# The symmetric Hubbard dimer: an exact kernel with memory

Two electrons share two sites, and a weak time-dependent bias pushes charge from one to the other. The problems below build the exact Hartree-exchange-correlation kernel of this system and then apply it in the Mott limit. Wherever a line begins with **Predict**, cover what follows and commit to an answer first.

**Conventions.** Put $\hbar=1$, so frequencies are energies. With $T>0$ and $U\ge 0$,

$$H=-T\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_{i}n_{i\uparrow}n_{i\downarrow}.$$

The density variable is $dn=n_1-n_2$, and the perturbation is $\lambda(t)\,dn$. The induced expectation value is written $\delta n(t)$. Fourier components vary as $e^{-i\omega t}$, and the response is $\chi(\omega)=\delta n(\omega)/\lambda(\omega)$ to first order in $\lambda$. Response functions are evaluated away from their poles. Throughout,

$$R=\sqrt{U^2+16T^2}.$$

## Problem 1. Which states matter?

Find the two-electron ground state, and the excitation that $dn$ can reach from it.

**Predict:** the bias is odd under exchange of the sites. What parity must the excited state have?

### Solution

Write $|ij\rangle=c_{i\uparrow}^\dagger c_{j\downarrow}^\dagger|\text{vac}\rangle$ and form

$$|c\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\qquad |\pm\rangle=\frac{|11\rangle\pm|22\rangle}{\sqrt2}.$$

Hopping moves either label with amplitude $-T$. Therefore

$$H|c\rangle=-2T|+\rangle,\qquad H|+\rangle=U|+\rangle-2T|c\rangle,\qquad H|-\rangle=U|-\rangle.$$

The remaining combination $(|12\rangle-|21\rangle)/\sqrt2$ belongs to the triplet. It has energy zero and decouples, as do the two triplet states with parallel spins.

The even block, spanned by $|c\rangle$ and $|+\rangle$, has the eigenvalues $(U\pm R)/2$. The lower one is negative, so it lies below the triplet and below $|-\rangle$:

$$E_0=\frac{U-R}{2},\qquad |g\rangle=C|c\rangle+s|+\rangle .$$

The $|c\rangle$ component of the eigenvalue equation reads $-2Ts=E_0C$, which gives $s/C=(R-U)/(4T)$. Normalise, using $16T^2=(R-U)(R+U)$:

$$s^2=\frac{R-U}{2R}.$$

Here $s^2$ is the probability of finding both electrons on one site.

Now apply the density operator. Since $dn|c\rangle=0$ and $dn|+\rangle=2|-\rangle$,

$$dn\,|g\rangle=2s\,|-\rangle .$$

The answer to the prediction is odd parity. One state is reached, at the excitation energy

$$\omega_1=U-E_0=\frac{U+R}{2}.$$

## Problem 2. Drive the interacting dimer

Derive the equation of motion for $\delta n(t)$, and read off $\chi(\omega)$.

**Predict:** one excited state takes part. What familiar mechanical system should $\delta n$ resemble?

### Solution

To first order in $\lambda$, the state is

$$|\psi(t)\rangle=e^{-iE_0t}\left[|g\rangle+a(t)|-\rangle\right].$$

No first-order phase is needed, because $\langle g|dn|g\rangle=0$. The Schrödinger equation gives

$$i\dot a=\omega_1a+2s\lambda,\qquad \delta n=2s(a+a^*).$$

Combine this equation with its complex conjugate:

$$\frac{d}{dt}(a+a^*)=-i\omega_1(a-a^*),\qquad \frac{d}{dt}(a-a^*)=-i\omega_1(a+a^*)-4is\lambda .$$

Differentiate the first relation and insert the second. Multiplication by $2s$ then yields

$$\ddot{\delta n}+\omega_1^2\,\delta n=-A\lambda,\qquad A=8s^2\omega_1 .$$

This is a driven harmonic oscillator. Its strength follows from Problem 1:

$$A=8\,\frac{R-U}{2R}\,\frac{R+U}{2}=\frac{2(R^2-U^2)}{R}=\frac{32T^2}{R}.$$

With $d^2/dt^2\to-\omega^2$,

$$\boxed{\chi(\omega)=\frac{32T^2/R}{\omega^2-\omega_1^2}}$$

**Check the sign:** at $\omega=0$ the response is negative. A positive $\lambda$ raises the energy of site 1, and charge leaves that site.

## Problem 3. Find the Kohn-Sham partner

The Kohn-Sham dimer has the same hopping $T$, no interaction, and a bias $\lambda_s\,dn$ chosen to reproduce the density. Find its ground-state bias and its response $\chi_s$.

**Predict:** does the interaction create a static Kohn-Sham bias when the two sites are equivalent?

### Solution

For a static bias, the single-particle matrix is

$$h_s=\begin{pmatrix}\lambda_s&-T\\-T&-\lambda_s\end{pmatrix}.$$

Two electrons in its lower orbital give

$$\langle dn\rangle=-\frac{2\lambda_s}{\sqrt{\lambda_s^2+T^2}} .$$

The interacting ground state has $\langle dn\rangle=0$, which requires $\lambda_s=0$. No static bias appears.

The Kohn-Sham response is therefore the result of Problem 2 at $U=0$. There $R=4T$, $\omega_1=2T$ and $A=8T$, so

$$\boxed{\chi_s(\omega)=\frac{8T}{\omega^2-4T^2}}$$

The corresponding oscillator equation is

$$\ddot{\delta n}+4T^2\,\delta n=-8T\lambda_s .$$

## Problem 4. Make the two oscillators agree

Both systems must have the same $\delta n(t)$. Find the kernel $f_{Hxc}(\omega)$ defined by

$$\lambda_s(\omega)=\lambda(\omega)+f_{Hxc}(\omega)\,\delta n(\omega).$$

**Predict:** each response has a pole. Will the kernel have poles too?

### Solution

Insert $\lambda_s=\delta n/\chi_s$ and $\lambda=\delta n/\chi$:

$$f_{Hxc}=\frac1{\chi_s}-\frac1{\chi}.$$

The inverse responses are polynomials in $\omega$, so the kernel has no pole:

$$\boxed{f_{Hxc}(\omega)=\frac{\omega^2-4T^2}{8T}-\frac{R(\omega^2-\omega_1^2)}{32T^2}}$$

Separate the static part from the frequency-dependent part:

$$f_{Hxc}(\omega)=f_0-\kappa\omega^2,$$

$$f_0=\frac{R\omega_1^2}{32T^2}-\frac T2,\qquad \kappa=\frac{R-4T}{32T^2}.$$

The coefficient of $\omega^2$ is thus $(4T-R)/(32T^2)$. It vanishes at $U=0$ and is negative for $U>0$.

**A weak-interaction check.** To first order in $U$, $R=4T$ and $\omega_1^2=4T^2+2TU$. Then $f_0=U/4$ and $\kappa=0$. The Hartree-exchange energy of two electrons with opposite spins is $U(n_1^2+n_2^2)/4$. With $n_1+n_2=2$, it equals $U/2+U(dn)^2/8$, whose second derivative with respect to $dn$ is also $U/4$.

## Problem 5. Where does the memory come from?

Translate $-\kappa\omega^2$ into the time domain. Then trace $\kappa$ to a difference between the interacting and the Kohn-Sham ground states.

**Predict:** will the potential depend on the whole earlier density, or on derivatives of the density at time $t$?

### Solution

Because $-\omega^2$ represents two time derivatives,

$$\lambda_{Hxc}(t)=f_0\,\delta n(t)+\kappa\,\ddot{\delta n}(t).$$

The value of $\delta n$ at time $t$ does not fix this potential; its second derivative is needed as well. This is the form that memory takes here. In the linear response of this dimer it is expressed by a derivative at time $t$, with no integral over earlier times.

Now find the source of $\kappa$. Let $K$ be the hopping part of $H$. Each hop changes $dn$ by $\pm2$, and the interaction commutes with $dn$. Hence

$$[dn,[H,dn]]=-4K.$$

Take the ground-state expectation value of the left side:

$$\langle[dn,[H,dn]]\rangle=2\langle g|dn\,(H-E_0)\,dn|g\rangle=2\omega_1(2s)^2=A .$$

It follows that $A=-4\langle K\rangle$. The interacting dimer has $\langle K\rangle=-8T^2/R$, while the Kohn-Sham dimer has $\langle K\rangle_s=-2T$. The coefficient of $\omega^2$ in $1/\chi$ is $1/A$, so

$$\kappa=\frac1A-\frac1{8T}=\frac14\left(\frac1{|\langle K\rangle|}-\frac1{|\langle K\rangle_s|}\right).$$

The two ground states have the same site densities but different hopping energies. For $U>0$ the interacting one has the smaller magnitude, and this makes $\kappa$ positive.

## Problem 6. Remove the memory on purpose

The adiabatic approximation built on the exact ground-state functional replaces $f_{Hxc}(\omega)$ by $f_0$. Justify this identification, and find the excitation energy $\omega_{ad}$ that results.

**Predict:** the static response will be exact. Will the excitation energy be too low, correct or too high?

### Solution

Let $F(dn)$ be the lowest expectation value of $H$ at a given density difference, and $T_s(dn)$ its noninteracting counterpart. Minimising $F(dn)+\lambda\,dn$ gives $\lambda=-F'(dn)$, and likewise $\lambda_s=-T_s'(dn)$. With $E_{Hxc}=F-T_s$,

$$\lambda_s-\lambda=E_{Hxc}'(dn).$$

Linearise about $dn=0$. The static kernel is $f_0=E_{Hxc}''(0)$, which is the adiabatic kernel.

To see what it does, put the full potential into the Kohn-Sham oscillator:

$$\ddot{\delta n}+4T^2\delta n=-8T\left(\lambda+f_0\,\delta n+\kappa\,\ddot{\delta n}\right).$$

Collect terms:

$$(1+8T\kappa)\,\ddot{\delta n}+(4T^2+8Tf_0)\,\delta n=-8T\lambda .$$

The memory term adds inertia. The two coefficients are

$$1+8T\kappa=\frac{R}{4T},\qquad 4T^2+8Tf_0=\frac{R\omega_1^2}{4T}.$$

Their ratio restores $\omega_1^2$. Without $\kappa$ the stiffness stays the same, but the inertia drops to one:

$$\boxed{\omega_{ad}=\omega_1\sqrt{\frac{R}{4T}}}$$

For $U>0$ this is too high. The adiabatic oscillator strength is $8T$, which exceeds the exact strength $A$ by the factor $R/(4T)$. In the static response, $-8T/\omega_{ad}^2=-A/\omega_1^2$, these two errors cancel.

**Predict once more:** could another frequency-independent kernel $k$ repair the excitation energy without spoiling the static response?

A constant $k$ puts the pole at $\omega^2=4T^2+8Tk$. The correct pole requires $k=f_{Hxc}(\omega_1)$, and the correct static response requires $k=f_0$. These values differ by $\kappa\omega_1^2$, which is positive for $U>0$. No constant satisfies both demands.

## Problem 7. Apply the kernel in the Mott limit

Model a pair of donors in a doped semiconductor by one orbital per donor and two electrons in total. Take $U/T=$ 40 and an assumed hopping $T=$ 1 meV. First find the leading behaviour for $U\gg T$, then evaluate the kernel and its adiabatic approximation.

**Predict:** charge transfer now has to create a doubly occupied site. Near which energy should $\omega_1$ lie, and how far away is the Kohn-Sham excitation $2T$?

### Solution

Expand the square root in $T/U$:

$$R=U+\frac{8T^2}{U}+\dots,\qquad \omega_1=U+\frac{4T^2}{U}+\dots$$

The excitation approaches $U$, while the Kohn-Sham excitation stays at $2T$. Substitution in the kernel coefficients gives

$$f_0=\frac{U^3}{32T^2}+\frac U2+\dots,\qquad \kappa=\frac{U}{32T^2}-\frac1{8T}+\dots$$

At $\omega=\omega_1$, the leading $U^3$ terms of $f_0$ and $\kappa\omega_1^2$ cancel. What remains is

$$f_{Hxc}(\omega_1)=\frac{\omega_1^2-4T^2}{8T}=\frac{U^2}{8T}+\dots$$

The static kernel grows as $U^3$, but the kernel at the excitation grows as $U^2$.

For the model donor pair, $U=$ 40 meV. The full formulas, without the expansion, give:

| Quantity | Value |
|---|---|
| $R$ | 40.20 meV |
| Exact excitation $\omega_1$ | 40.10 meV |
| Kohn-Sham excitation $2T$ | 2 meV |
| Exact oscillator strength $A$ | 0.796 meV |
| Kohn-Sham oscillator strength $8T$ | 8 meV |
| Memory coefficient $\kappa$ | 1.13 meV⁻¹ |
| $f_{Hxc}(0)$ | 2019.5 meV |
| $f_{Hxc}(2T)$ | 2015.0 meV |
| $f_{Hxc}(\omega_1)$ | 200.50 meV |
| Adiabatic excitation $\omega_{ad}$ | 127.1 meV |

**Predict from the table:** at which of the two frequencies, $2T$ or $\omega_1$, does the static kernel serve as a good substitute?

Between $\omega=0$ and $\omega=2T$ the kernel falls by 0.22 percent. Between $\omega=0$ and $\omega=\omega_1$ it falls by 90.1 percent. The static kernel is close to the exact one at the Kohn-Sham frequency, and far from it at the excitation that the interacting dimer possesses.

The missing inertia measures the damage. Here $R/(4T)=$ 10.0, so the adiabatic excitation energy is too high by the factor

$$\frac{\omega_{ad}}{\omega_1}=\sqrt{\frac{R}{4T}},$$

which equals 3.17. With the term $-\kappa\omega^2$ restored, the Kohn-Sham response has its pole at $\omega_1$ and the strength $32T^2/R$, as the interacting dimer does.

The adiabatic excitation energy is compared with the exact one and with the Kohn-Sham value $2T$, all in units of $T$, as $U/T$ rises from zero to the donor pair's value of 40. The three coincide at $U=0$. As $U/T$ grows, the exact energy leaves the constant Kohn-Sham value behind, and the adiabatic energy overshoots the exact one by a widening margin.

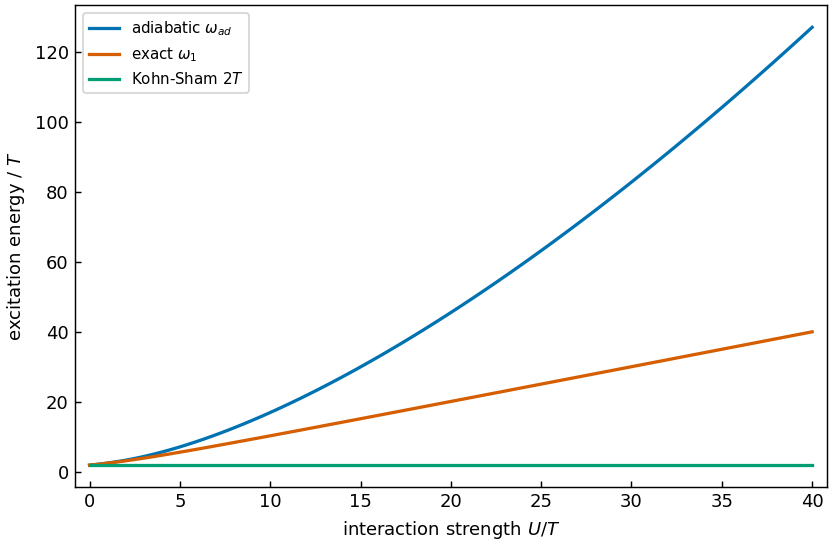

